# Spinning rotor gauge: from molecular drag to pressure

A spinning rotor gauge obtains the pressure from the rate at which gas slows a freely rotating ball. The problems below derive its equation and then apply it to a ball in nitrogen.

**Premises and conventions**

- The ball has diameter $d$, radius $a=d/2$ and uniform density $\rho$. It turns about a fixed axis through its centre with angular velocity $\omega=2\pi f>0$. Its centre is at rest in the housing.
- The mean free path $\lambda$ is much larger than the housing. The gas is therefore treated as free molecular: a molecule that leaves the ball reaches the housing wall without meeting another molecule.
- The molecules that arrive at the ball have a Maxwell distribution at temperature $T$, with no mean velocity relative to the housing. Their number density is $n$, their mass $m$, their pressure $p=nkT$ and their mean speed $\bar v=\sqrt{8kT/(\pi m)}$.
- The tangential momentum accommodation coefficient $\sigma$ is defined by the mean tangential velocities before and after impact, $v_{\rm out}=(1-\sigma)\,v_{\rm in}+\sigma u$, where $u$ is the local surface velocity. All three are measured in the frame of the housing.
- The relative deceleration is $\kappa=-\dfrac{1}{\omega}\dfrac{d\omega}{dt}$. It is positive when the ball slows down. Since $\omega=2\pi f$, it is also $-\dfrac{1}{f}\dfrac{df}{dt}$.

## Problem 1: Drag on a small piece of surface

A small piece of the ball's surface moves along its own plane with speed $u$. Find the tangential force per area that the gas exerts on it, in terms of $p$, $\bar v$, $\sigma$ and $u$.

### Solution

Let $v_n>0$ be the velocity component towards the surface. The number of impacts per area and time is

$$
\Phi=n\int_0^\infty v_n\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_n^2/(2kT)}\,dv_n
=n\sqrt{\frac{kT}{2\pi m}}=\frac{n\bar v}{4}.
$$

The surface moves within its own plane, so its motion does not change the normal component of the relative velocity. Hence $\Phi$ does not depend on $u$.

The Maxwell distribution is even in each tangential component and factorises into the three components. The arriving molecules therefore carry no mean tangential momentum, and $v_{\rm in}=0$. The definition of $\sigma$ then gives $v_{\rm out}=\sigma u$.

Each impact thus transfers the mean momentum $m\sigma u$ to the gas. By Newton's third law the surface feels an opposing force per area of magnitude

$$
\tau=\Phi\,m\sigma u=\frac{\sigma n m\bar v}{4}\,u .
$$

To bring in the pressure, use $m=8kT/(\pi\bar v^2)$, which follows from the definition of $\bar v$. Then $nm\bar v=8p/(\pi\bar v)$, and

$$
\boxed{\tau=\frac{2\sigma p}{\pi\bar v}\,u}
$$

## Problem 2: Torque on the whole ball

Integrate the drag of Problem 1 over the sphere to find the torque that opposes the rotation.

### Solution

Let $\theta$ be the polar angle measured from the rotation axis. A surface point at $\theta$ lies at the distance $a\sin\theta$ from the axis and moves with $u=\omega a\sin\theta$. This velocity is tangential to the sphere at every point, as Problem 1 requires.

The ring between $\theta$ and $\theta+d\theta$ has the area $2\pi a^2\sin\theta\,d\theta$. The lever arm of the drag is $a\sin\theta$. Forces normal to the surface point along lines through the centre and give no torque about the axis. The magnitude of the gas torque is therefore

$$
G=\int_0^\pi \frac{2\sigma p}{\pi\bar v}\,(\omega a\sin\theta)(a\sin\theta)\,2\pi a^2\sin\theta\,d\theta
=\frac{4\sigma p\,\omega a^4}{\bar v}\int_0^\pi\sin^3\theta\,d\theta .
$$

The remaining integral equals $4/3$. With $a=d/2$,

$$
\boxed{G=\frac{16\,\sigma p\,\omega a^4}{3\bar v}=\frac{\sigma p\,\omega d^4}{3\bar v}}
$$

One factor $\sin\theta$ comes from the speed, one from the lever arm and one from the area of the ring.

## Problem 3: The gauge equation without residual drag

Find the moment of inertia $J$ of the ball. Then express the pressure through $\kappa$ for the case that gas drag is the sole torque and $J$ is constant.

### Solution

A volume element at radius $r$ and polar angle $\theta$ lies at the distance $r\sin\theta$ from the axis, so

$$
J=\int_0^\pi\!\!\int_0^a \rho\,(r\sin\theta)^2\,2\pi r^2\sin\theta\,dr\,d\theta
=2\pi\rho\cdot\frac{a^5}{5}\cdot\frac43=\frac{8\pi}{15}\rho a^5=\frac{\pi\rho d^5}{60}.
$$

The equation of motion is $J\,d\omega/dt=-G$. Dividing by $-J\omega$ gives

$$
\kappa=\frac{G}{J\omega}=\frac{\sigma p d^4}{3\bar v}\cdot\frac{60}{\pi\rho d^5}
=\frac{20\,\sigma p}{\pi\rho d\,\bar v}.
$$

Solved for the pressure, this is

$$
\boxed{p=C\kappa,\qquad C=\frac{\pi\rho d\,\bar v}{20\,\sigma}}
$$

The gauge constant $C$ has the unit Pa s. The angular velocity has dropped out of it, because both $G$ and $J\omega$ are proportional to $\omega$. Since $C\propto d$, a smaller ball of the same density slows faster at the same pressure.

## Problem 4: Residual drag and two frequency readings

A further torque of magnitude $JD\omega$, with constant $D$, opposes the rotation even without gas.

1. Extend the gauge equation.
2. Find $p$ from the frequency $f_1$ at the start and $f_2$ at the end of an interval $t$ of constant pressure.
3. Find the change in the calculated pressure caused by a small error $\delta f$ in $f_2$.
4. The value of $D$ is taken from a reading at a base pressure $p_0$ that is not zero. What does the gauge then show?

### Solution

**1.** The torques add, so $J\,d\omega/dt=-G-JD\omega$ and $\kappa=p/C+D$. Therefore

$$
\boxed{p=\frac{\pi\rho d\,\bar v}{20\,\sigma}\left(-\frac1\omega\frac{d\omega}{dt}-D\right)}
$$

This is the spinning rotor gauge equation.

**2.** At constant pressure $\kappa$ is constant, and $df/dt=-\kappa f$ has the solution $f_2=f_1e^{-\kappa t}$. Hence $\kappa=\ln(f_1/f_2)/t$ and

$$
p=C\left[\frac{1}{t}\ln\frac{f_1}{f_2}-D\right].
$$

**3.** Differentiation with respect to $f_2$ gives, to first order,

$$
\delta p=-\frac{C}{f_2\,t}\,\delta f .
$$

A final frequency that is read too low makes the pressure too high. For a given $\delta f$ and $f_2$, doubling the interval halves the error.

**4.** The reading at base pressure is $D_0=D+p_0/C$. If $D_0$ is subtracted in place of $D$, the result is

$$
C(\kappa-D_0)=p-p_0 .
$$

The gauge then shows the pressure above the base pressure, provided that $C$ is the same in both readings.

## Problem 5: A gas mixture

The gas is a mixture at one temperature, with partial pressures $p_i$, masses $m_i$ and coefficients $\sigma_i$. The gauge constant was set for nitrogen, with $m_{\rm N}$ and $\sigma_{\rm N}$. What pressure does the gauge show after the residual drag has been subtracted? Evaluate the result for nitrogen with a hydrogen mole fraction of 0.1.

### Solution

Each species transfers its own tangential momentum, so the stresses of Problem 1 add. Each species contributes $p_i/C_i$ to $\kappa$, with $C_i=\pi\rho d\,\bar v_i/(20\sigma_i)$. The gauge multiplies the sum by $C_{\rm N}$:

$$
p_{\rm shown}=\sum_i p_i\,\frac{C_{\rm N}}{C_i}
=\sum_i p_i\,\frac{\sigma_i}{\sigma_{\rm N}}\,\frac{\bar v_{\rm N}}{\bar v_i}
=\sum_i p_i\,\frac{\sigma_i}{\sigma_{\rm N}}\sqrt{\frac{m_i}{m_{\rm N}}} .
$$

Take the masses 2.0 amu for H$_2$ and 28 amu for N$_2$, and assume equal accommodation coefficients. Hydrogen then counts with the weight 0.267. The ratio of shown to total pressure is 0.927, so the gauge reads low in this mixture.

## Problem 6: A ball that warms up

The temperature $T_{\rm b}$ of the ball rises slowly and uniformly. The ball expands freely with the linear expansion coefficient $\alpha=(1/d)\,dd/dT_{\rm b}$. Find the error in the pressure if the gauge equation of Problem 4 is used unchanged.

### Solution

The moment of inertia now changes, so the torque equals the rate of change of the angular momentum $J\omega$:

$$
\frac{d(J\omega)}{dt}=-J\omega\left(\frac pC+D\right).
$$

Expanding the left side and dividing by $-J\omega$ gives

$$
\kappa=\frac pC+D+\frac1J\frac{dJ}{dt}.
$$

The mass $M=\pi\rho d^3/6$ is constant, and $J=\pi\rho d^5/60=Md^2/10$. Hence $(1/J)\,dJ/dt=2\alpha\,dT_{\rm b}/dt$. The gauge equation turns this term into a spurious pressure

$$
\boxed{\Delta p=2\alpha C\,\frac{dT_{\rm b}}{dt}}
$$

Warming makes the reading too high and cooling makes it too low.

## Problem 7: A steel ball in nitrogen

A gauge on a process chamber holds a steel ball of diameter 4.5 mm that spins at 410 Hz. The chamber is to hold nitrogen at 0.001 Pa and 300 K. The calculation uses these assumed model parameters:

| Quantity | Assumed value |
|---|---|
| Density of the ball $\rho$ | 7800 kg/m³ |
| Accommodation coefficient $\sigma$ | 1 |
| Residual drag $D$ | 2 × 10⁻⁷ s⁻¹ |
| Largest inner dimension of the housing $b$ | 10 mm |
| Hard-sphere diameter of the molecule $\delta$ | 0.4 nm |
| Expansion coefficient of the ball $\alpha$ | 1.2 × 10⁻⁵ K⁻¹ |

1. Check the premise on the mean free path.
2. Find the gauge constant and the relative deceleration at the intended pressure.
3. By how much does the frequency fall in 60 s?
4. A made-up reading shows a fall of 0.015 Hz in 60 s. What is the pressure?
5. How far do a frequency error of 0.0001 Hz and a warming rate of 0.001 K/s shift this result?

### Solution

**1.** For hard spheres with a Maxwell distribution,

$$
\lambda=\frac{kT}{\sqrt2\,\pi\delta^2p}.
$$

This gives $\lambda=$ 5.83 m, and $\lambda/b=$ 583. The mean free path is much larger than the housing, so the premise holds for the model.

**2.** The mean speed is $\bar v=$ 476 m/s. The gauge constant follows as

$$
C=\frac{\pi\rho d\,\bar v}{20\,\sigma},
$$

with the value 2630 Pa s. The gas contributes $p/C=$ 3.81 × 10⁻⁷ s⁻¹ to the relative deceleration. With the residual drag the total is $\kappa=$ 5.81 × 10⁻⁷ s⁻¹.

The relative deceleration $\kappa$ is plotted against the nitrogen pressure, together with its two contributions, for the same ball with $T=$ 300 K, $\sigma=$ 1 and $D=$ 2 × 10⁻⁷ s⁻¹ held fixed. Gas drag and residual drag are equal at $p=CD=$ 5.25 × 10⁻⁴ Pa. Well below this pressure the total levels off at $D$, and well above it the total approaches the gas contribution $p/C$.

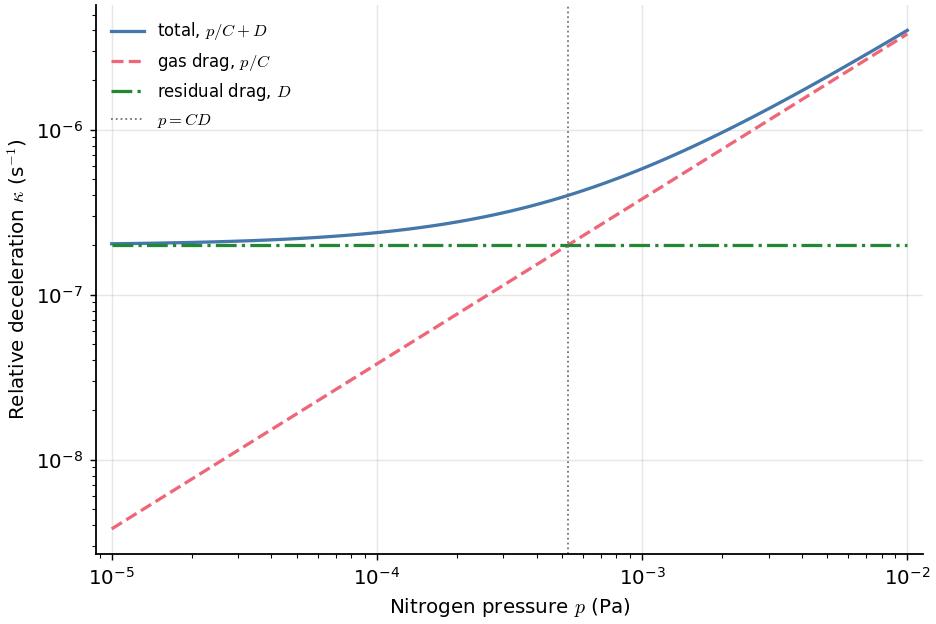

**3.** The fall in frequency is $f_1(1-e^{-\kappa t})=$ 0.0143 Hz. Gas drag alone would need the time $C/p=$ 2.63 × 10⁶ s to reduce the frequency by a factor $e$.

**4.** The final frequency is $f_2=f_1-\Delta f$, where $\Delta f$ is the fall that was read. Problem 4 gives

$$
p=C\left[\frac1t\ln\frac{f_1}{f_1-\Delta f}-D\right],
$$

which is 0.00108 Pa. The chamber is therefore above its intended pressure, by 7.6 %. Without the subtraction of $D$ the same reading would give 0.00160 Pa.

**5.** The frequency error shifts the pressure by $C\,|\delta f|/(f_2t)=$ 1.07 × 10⁻⁵ Pa in magnitude. The warming rate adds $2\alpha C\,dT_{\rm b}/dt=$ 6.30 × 10⁻⁵ Pa to the reading. In this model the warming is the larger of the two errors. If the ball was warming at this rate during the reading, the corrected pressure is 0.00101 Pa.